# Appendix: The time-ordered exponential and its convergence bound

## A.1 Premises and notation

State vectors belong to a complex Hilbert space, and operators are measured by the norm $\|A\|=\sup_{\|\psi\|=1}\|A\psi\|$. This norm obeys the triangle inequality, $\|AB\|\le\|A\|\,\|B\|$ and $\|A^\dagger\|=\|A\|$. The bounded operators are complete in it, so a series of operators converges whenever the series of their norms does. All limits, derivatives and integrals of operators are taken in this norm. For a continuous operator function, the fundamental theorem of calculus holds, and the norm of an integral is at most the integral of the norm.

The derivation rests on three premises.

1. Time runs over a finite interval $t_0\le t\le t_f$.
2. On this interval the Hamiltonian $H(t)$ is bounded, self-adjoint and continuous in norm.
3. In the Schrödinger picture, states evolve as $\psi(t)=U(t,t_0)\psi(t_0)$, where the bounded operator $U$ solves

$$
i\hbar\,\frac{\partial U(t,t_0)}{\partial t}=H(t)\,U(t,t_0),\qquad U(t_0,t_0)=\mathbb 1 . \tag{1}
$$

Existence, uniqueness and unitarity of this solution are proved below. The accumulated strength of the Hamiltonian is measured by the dimensionless function

$$
s(t)=\frac1\hbar\int_{t_0}^{t}\|H(t')\|\,dt' . \tag{2}
$$

By premises 1 and 2, $s$ is finite, nondecreasing and differentiable, with $s(t_0)=0$ and $\dot s=\|H\|/\hbar$.

## A.2 Integral equation and iteration

For any continuous operator function $X(t)$, define the linear map

$$
(KX)(t)=-\frac{i}{\hbar}\int_{t_0}^{t}H(t_1)\,X(t_1)\,dt_1 .
$$

Integrating Eq. (1) from $t_0$ to $t$ and using the initial value gives

$$
U=\mathbb 1+KU . \tag{3}
$$

Conversely, a continuous solution of Eq. (3) is differentiable, because the integrand in $KU$ is continuous. Differentiation returns the differential equation, and setting $t=t_0$ returns the initial value. Equations (1) and (3) are therefore equivalent.

Substituting Eq. (3) into its own right-hand side gives $U=\mathbb 1+K\mathbb 1+K^2U$. After $N$ such substitutions, any solution satisfies

$$
U=S_N+K^{N+1}U,\qquad S_N=\sum_{n=0}^{N}U_n,\qquad U_n=K^n\mathbb 1 . \tag{4}
$$

Here $U_0=\mathbb 1$, and for $n\ge1$

$$
U_n(t)=\left(-\frac{i}{\hbar}\right)^{n}\int_{t_0}^{t}dt_1\int_{t_0}^{t_1}dt_2\cdots\int_{t_0}^{t_{n-1}}dt_n\;H(t_1)H(t_2)\cdots H(t_n). \tag{5}
$$

Each application of $K$ places a new factor $H$ on the left, at a time no earlier than those already present. The region of integration is thus $t\ge t_1\ge\dots\ge t_n\ge t_0$, with later times standing to the left.

## A.3 Bound on the terms

Let $X$ be continuous, and let $M$ be the maximum of $\|X(t)\|$ on the interval. We show by induction that

$$
\|(K^nX)(t)\|\le M\,\frac{s(t)^n}{n!}. \tag{6}
$$

For $n=0$ this follows from the definition of $M$. If it holds for some $n$, taking the norm inside the integral and using the product inequality gives

$$
\begin{aligned}
\|(K^{n+1}X)(t)\|&\le\frac1\hbar\int_{t_0}^{t}\|H(t_1)\|\,\|(K^nX)(t_1)\|\,dt_1\\
&\le M\int_{t_0}^{t}\dot s(t_1)\,\frac{s(t_1)^n}{n!}\,dt_1
=M\,\frac{s(t)^{n+1}}{(n+1)!}.
\end{aligned}
$$

The last integrand is the derivative of $s^{n+1}/(n+1)!$, which vanishes at $t_0$. This completes the induction. The choice $X=\mathbb 1$, for which $M=1$, bounds the $n$th term:

$$
\boxed{\;\|U_n(t)\|\le\frac{s(t)^n}{n!}\;} \tag{7}
$$

## A.4 Convergence, uniqueness and truncation error

**Convergence.** Since $s(t)\le s(t_f)$, the norms of the terms are bounded throughout the interval by the numbers $s(t_f)^n/n!$, whose sum is $e^{s(t_f)}$. By the Weierstrass comparison test, $W=\sum_{n=0}^\infty U_n$ converges absolutely and uniformly for any finite $s(t_f)$. As a uniform limit of continuous functions, $W$ is continuous.

**Existence.** The partial sums obey $S_{N+1}=\mathbb 1+KS_N$. Equation (6) with $n=1$ gives

$$
\|(KW-KS_N)(t)\|\le s(t_f)\,\max_{t'}\|W(t')-S_N(t')\|,
$$

and the right-hand side tends to zero by uniform convergence. Passing to the limit in the recursion yields $W=\mathbb 1+KW$. Hence $W$ solves Eq. (3), and with it Eq. (1).

**Uniqueness.** The difference $D$ of two solutions is continuous and satisfies $D=KD$, so $D=K^nD$ for every $n$. By Eq. (6), $\|D(t)\|\le M s(t)^n/n!$, with $M$ the maximum of $\|D\|$. This bound tends to zero as $n\to\infty$. Therefore $D=0$ and $U=W$.

**Unitarity.** Because $H$ is self-adjoint, the adjoint of Eq. (1) reads $i\hbar\,\partial_tU^\dagger=-U^\dagger H$. It follows that

$$
i\hbar\,\partial_t(U^\dagger U)=-U^\dagger HU+U^\dagger HU=0,
$$

so $U^\dagger U$ keeps its initial value $\mathbb 1$. For the opposite order, set $Y=UU^\dagger-\mathbb 1$. Then $i\hbar\,\partial_tY=[H,Y]$ with $Y(t_0)=0$. Since $\|[H,Y]\|\le2\|H\|\,\|Y\|$, the uniqueness argument applies to the integrated equation with $s$ replaced by $2s$, and gives $Y=0$. Thus $U$ is unitary and $\|U\|=1$.

**Truncation error.** By Eq. (4), the remainder after order $N$ is $K^{N+1}U$. Applying Eq. (6) to $X=U$, with $M=1$, gives

$$
\boxed{\;\|U(t,t_0)-S_N(t)\|\le\frac{s(t)^{N+1}}{(N+1)!}\;} \tag{8}
$$

The whole remainder therefore obeys the same bound as the first omitted term.

## A.5 Time ordering

Define the time-ordered product by

$$
\mathcal T\,[H(t_1)\cdots H(t_n)]=H(t_{p(1)})\cdots H(t_{p(n)}),\qquad t_{p(1)}\ge\dots\ge t_{p(n)},
$$

where $p$ is a permutation that sorts the times in decreasing order. If two times coincide, the corresponding factors are equal, so the definition is unambiguous. The result is a symmetric function of $t_1,\dots,t_n$.

The cube $[t_0,t]^n$ is the union of $n!$ regions, one for each ordering of the times. These regions overlap on sets of zero volume, where two times are equal. In the region belonging to $p$, rename $t_{p(k)}$ as $t_k$. This change of variables has a Jacobian of unit modulus, and it turns the integral of the time-ordered product into the nested integral of Eq. (5). All $n!$ regions thus contribute equally, and

$$
U_n(t)=\frac1{n!}\left(-\frac{i}{\hbar}\right)^n\int_{t_0}^{t}dt_1\cdots\int_{t_0}^{t}dt_n\;\mathcal T\,[H(t_1)\cdots H(t_n)]. \tag{9}
$$

The time-ordered exponential is defined as the sum of these terms: the exponential is expanded, and $\mathcal T$ acts on each integrand. Under premises 1–3, the evolution operator is therefore

$$
\boxed{\;U(t,t_0)=\sum_{n=0}^{\infty}U_n(t)=\mathcal T\exp\left[-\frac{i}{\hbar}\int_{t_0}^{t}H(t')\,dt'\right]\;} \tag{10}
$$

## A.6 Commuting Hamiltonians

Suppose in addition that $[H(t'),H(t'')]=0$ for all pairs of times in $[t_0,t]$. Reordering then leaves each product unchanged, and $\mathcal T$ can be removed from Eq. (9). The integral over the cube factorises into $n$ identical integrals, so that

$$
U_n=\frac{(-i\Phi)^n}{n!},\qquad U(t,t_0)=e^{-i\Phi},\qquad \Phi=\frac1\hbar\int_{t_0}^{t}H(t')\,dt' . \tag{11}
$$

For a general $H$, the two series in Eqs. (10) and (11) agree at orders zero and one. At second order, splitting the square along its diagonal and renaming the variables in one half gives

$$
\Phi^2=\frac1{\hbar^2}\int_{t_0}^{t}dt_1\int_{t_0}^{t_1}dt_2\,\bigl[H(t_1)H(t_2)+H(t_2)H(t_1)\bigr].
$$

Comparison with Eq. (5) yields

$$
U_2-\frac{(-i\Phi)^2}{2}=-\frac1{2\hbar^2}\int_{t_0}^{t}dt_1\int_{t_0}^{t_1}dt_2\,[H(t_1),H(t_2)] . \tag{12}
$$

This difference can be nonzero. Let $\sigma_x,\sigma_y,\sigma_z$ be the Pauli matrices, with $[\sigma_z,\sigma_x]=2i\sigma_y$, and take $H(t)=\hbar(a\sigma_x+bt\,\sigma_z)$ with positive constants $a,b$ and $t_0=0$. The commutator is $2i\hbar^2ab\,(t_1-t_2)\sigma_y$, and Eq. (12) equals $-iab\,t^3\sigma_y/6$. If $H$ is multiplied by a real parameter $\lambda$, the ordered and ordinary exponentials are convergent power series in $\lambda$ with different coefficients of $\lambda^2$. They are then different functions of $\lambda$, so premises 1–3 by themselves do not allow $\mathcal T$ to be dropped.

## A.7 Illustration: a phosphorus donor spin in a field pulse

Model the electron bound to a P donor as a single spin one-half whose Hamiltonian consists of the Zeeman term alone, with an assumed isotropic factor $g=$ 2. Its magnetic moment is $-g\mu_B\boldsymbol\sigma/2$, where $\mu_B$ is the Bohr magneton. In a field of continuously varying strength $B(t)$ along the fixed $z$ axis,

$$
H(t)=\tfrac12 g\mu_BB(t)\,\sigma_z,\qquad \|H(t)\|=\tfrac12 g\mu_B|B(t)| .
$$

At every time $H$ is a multiple of the same matrix, so Eq. (11) applies. With $t_0=0$ and $\sigma_z^2=\mathbb 1$, the even and odd terms sum separately to

$$
U=e^{-i\varphi\sigma_z}=\cos\varphi\;\mathbb 1-i\sin\varphi\;\sigma_z,\qquad \varphi=\frac{g\mu_B}{2\hbar}\int_0^tB(t')\,dt' . \tag{13}
$$

The $n$th term has norm $|\varphi|^n/n!$. If $B$ keeps one sign, then $|\varphi|=s$, and Eq. (7) holds with equality at every order. No smaller bound depending on $s$ and $n$ alone can therefore hold for all Hamiltonians that meet the premises.

Take the pulse $B(t)=B_0\sin^2(\pi t/\tau)$ for $0\le t\le\tau$, with $B_0=$ 50 mT and $\tau=$ 1 ns. The field is nonnegative, and integration gives

$$
\varphi(t)=s(t)=\frac{g\mu_BB_0}{4\hbar}\left[t-\frac{\tau}{2\pi}\sin\frac{2\pi t}{\tau}\right].
$$

At the end of the pulse the model has $s=g\mu_BB_0\tau/(4\hbar)=$ 2.199. A spin prepared along $+x$, in the state $(1,1)/\sqrt2$ of the $\sigma_z$ basis, evolves into $(e^{-is},e^{is})/\sqrt2$. Then $\langle\sigma_x\rangle=\cos2s$ and $\langle\sigma_y\rangle=\sin2s$, so the spin has turned about $+z$ through $2s=$ 4.40 rad. The probability of finding it along $+x$ is $\cos^2s=$ 0.345.

The matrix $U-S_N$ is diagonal, and its two entries are complex conjugates. Its norm is their common modulus,

$$
\varepsilon_N=\left|e^{-is}-\sum_{n=0}^{N}\frac{(-is)^n}{n!}\right| .
$$

The table compares this error with the bound of Eq. (8).

| Order $N$ | Norm of last term kept, $s^N/N!$ | Error $\varepsilon_N$ | Bound $s^{N+1}/(N+1)!$ |
|---|---|---|---|
| 1 | 2.20 | 2.11 | 2.42 |
| 2 | 2.42 | 1.62 | 1.77 |
| 4 | 0.973 | 0.408 | 0.428 |
| 8 | 0.0135 | 0.00324 | 0.00331 |
| 12 | 2.66 × 10⁻⁵ | 4.45 × 10⁻⁶ | 4.50 × 10⁻⁶ |
| 13 | 4.50 × 10⁻⁶ | 7.00 × 10⁻⁷ | 7.07 × 10⁻⁷ |

The norm of term $n$ is $s/n$ times that of its predecessor. Since $2<s<3$, the norms rise up to $n=2$ and decrease from there on. For a tolerance of 10⁻⁶ in operator norm, Eq. (8) guarantees that order $N=13$ suffices, while the error at order $N=12$ still exceeds the tolerance.

The error $\varepsilon_N$ is compared with the bound $s^{N+1}/(N+1)!$ in the figure, at the fixed orders $N=1$, $4$ and $8$ and for pulses of varying strength $s$; the vertical line marks the pulse of the table, $s=$ 2.199. Each error stays below its bound and follows it closely while $s$ is small compared with $N+1$. For stronger pulses the bound overestimates the error by a growing factor, but the error itself also keeps rising, so a given tolerance requires a higher order.

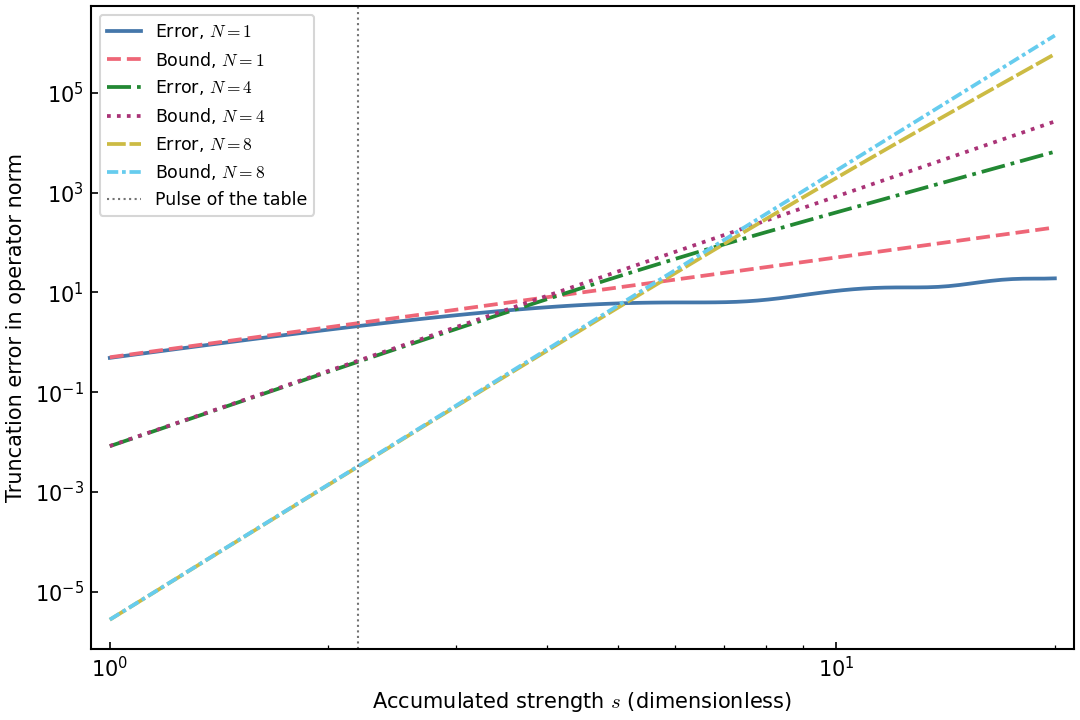

